**Problem.** A slab of $N$ identical layers has energy $E_N = Ne_b + 2A\gamma + r_N$ per surface cell of area $A$. Here $e_b$ is the bulk energy per layer, $\gamma$ the surface energy and $r_N$ what the two faces still feel of each other. If $r_N$ is neglected, it becomes an error in $2A\gamma$.

The data sheet gives $r_N$ for a tight-binding model of a rock-salt (001) slab, with site energies $\pm\Delta$ on cations and anions and nearest-neighbour hopping of magnitude $t$. The model has no ionic repulsion, self-consistency or relaxation, so it describes how energy depends on thickness, not a particular oxide. All curves share one value of $t$ and belong to in-plane wave vectors at which the in-plane coupling $f$ vanishes. There the gap is $2\Delta$.

(a) Find $t$.
(b) Find the law that connects the gapped curves, and its range.
(c) A second material has $t'=0.10$ hartree and $\Delta'=0.005$ hartree. How many layers bring its remainder at $f=0$ down to $5\times10^{-5}$ hartree?

**Setting up.** Write $M=N+1$. The standing waves across the slab have phases $\theta_j=\pi j/M$ per layer, and the occupied levels are $-\sqrt{\Delta^2+(2t\cos\theta_j)^2}$. Near $\theta=\pi/2$, where the gap is smallest, the cosine is linear in $\theta$. The levels are then those of a particle with a linear dispersion of slope $2t$, opened by $\Delta$. Two energies remain: the finite-size spacing, proportional to $t/M$, and $\Delta$ itself. For thick slabs and $\Delta\ll 2t$ the remainder must therefore have the form

$$
r_N=\frac{t}{M}\,F\!\left(\frac{M\Delta}{2t}\right),\qquad F(0)=\frac{2\pi}{3}.
$$

The value of $F(0)$ comes from the kink that the occupied band has at $\theta=\pi/2$ when $\Delta=0$. Its Fourier coefficients fall as the inverse square of their order, and for odd $N$ all the contributing ones add with the same sign, giving $\frac{4t}{\pi M}\sum_{q\ge1} q^{-2}$. The data sheet is restricted to odd $N$ for this reason.

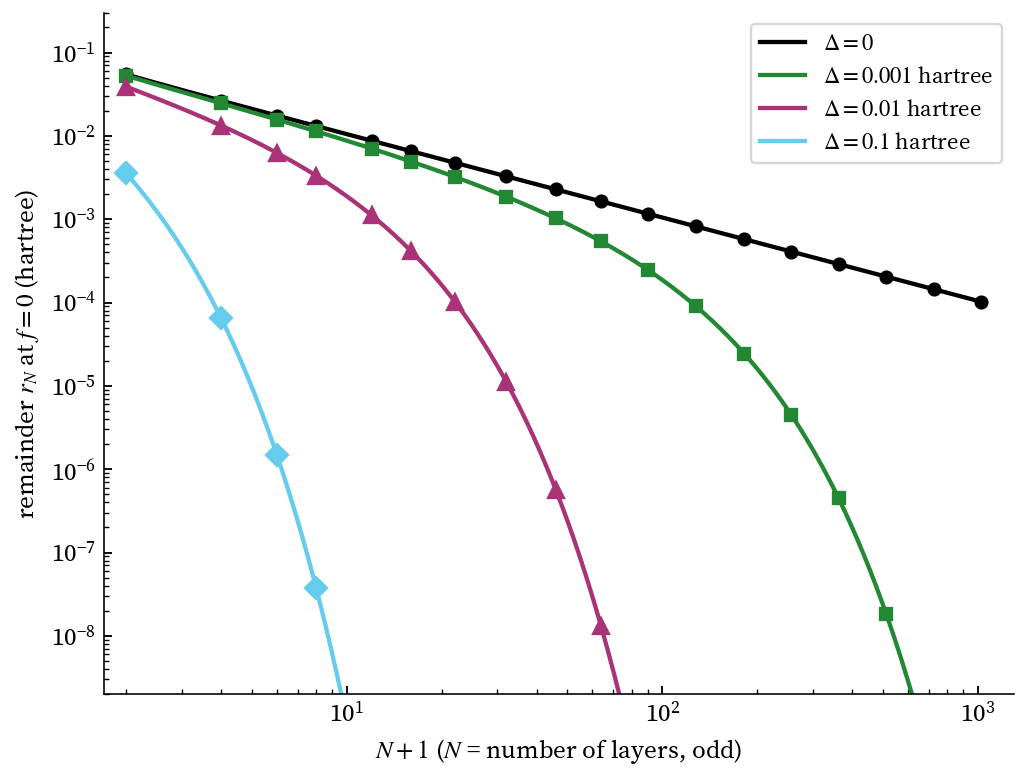

**(a) The hopping.** The black line is straight and falls by one decade per decade, as $F(0)/M$ requires. Any point on it yields $t$, and the thick end is best because the law is asymptotic. Multiply the two coordinates of the last black dot and divide by $2\pi/3$. The result is $t\approx0.05$ hartree: the gapless slab reveals its band slope through its finite-size energy alone.

**(b) The law between the curves.** Divide $\Delta$ by 10 and multiply $M$ by 10. The argument of $F$ is unchanged, while the prefactor drops tenfold. On logarithmic axes, the magenta curve moved one decade to the right and one decade down should become the green one.

Test this with the magenta triangle that sits at $10^{-4}$ hartree. After the move it lands on the green line, between two squares. The triangles further down do the same, so the match covers the steep part as well as the bend. The bend itself marks the thickness at which $M$ becomes comparable with $2t/\Delta$, the decay length in layers at small gap.

Now move the magenta curve the other way, one decade left and one decade up, towards light blue. Its lowest triangle arrives at $M=6.4$ and $1.3\times10^{-7}$ hartree. The light blue line at that abscissa is about five times higher.

The linear dispersion has failed, since $\Delta$ now equals $2t$. The full cosine band gives

$$
r_N\propto\frac{e^{-2\kappa M}}{\sqrt M},\qquad \sinh\kappa=\frac{\Delta}{2t},
$$

at large $M$. The factor 2 in the exponent reflects a round trip between the faces. For magenta $\kappa=0.0998$, and for light blue $\kappa=0.881$ instead of ten times the magenta value. The exponents at the compared points are $2\times64\times0.0998=12.8$ and $2\times6.4\times0.881=11.3$. Their difference of 1.5 accounts for a factor $e^{1.5}\approx4.5$, which is most of the discrepancy. The rest lies mainly in the prefactor.

**(c) The new material.** Its ratio $\Delta'/2t'=0.025$ is well inside the range of the law. Take magenta as the reference and define

$$
\lambda=\frac{\Delta/t}{\Delta'/t'}=\frac{0.20}{0.05}=4 .
$$

Equal arguments of $F$ require $M'=\lambda M$, and the remainders are then related by

$$
r'=\frac{t'}{t}\,\frac{1}{\lambda}\,r=\frac{2}{4}\,r .
$$

The target $r'=5\times10^{-5}$ hartree thus corresponds to $r=10^{-4}$ hartree on the magenta curve. Read $M$ there, multiply by 4 and subtract one: the slab needs about 87 layers.

With the same $t'$ but no gap, the straight-line law would demand

$$
M'=\frac{2\pi\times0.10}{3\times5\times10^{-5}}\approx4200 .
$$

A gap of $2\Delta'=0.01$ hartree, or 0.27 eV, shortens the required slab almost fiftyfold.

This thickness applies to $f=0$, where the exponential decay is slowest. The surface energy averages over the in-plane mesh, so the remainder of the average also depends on how much weight the mesh gives to points near $f=0$.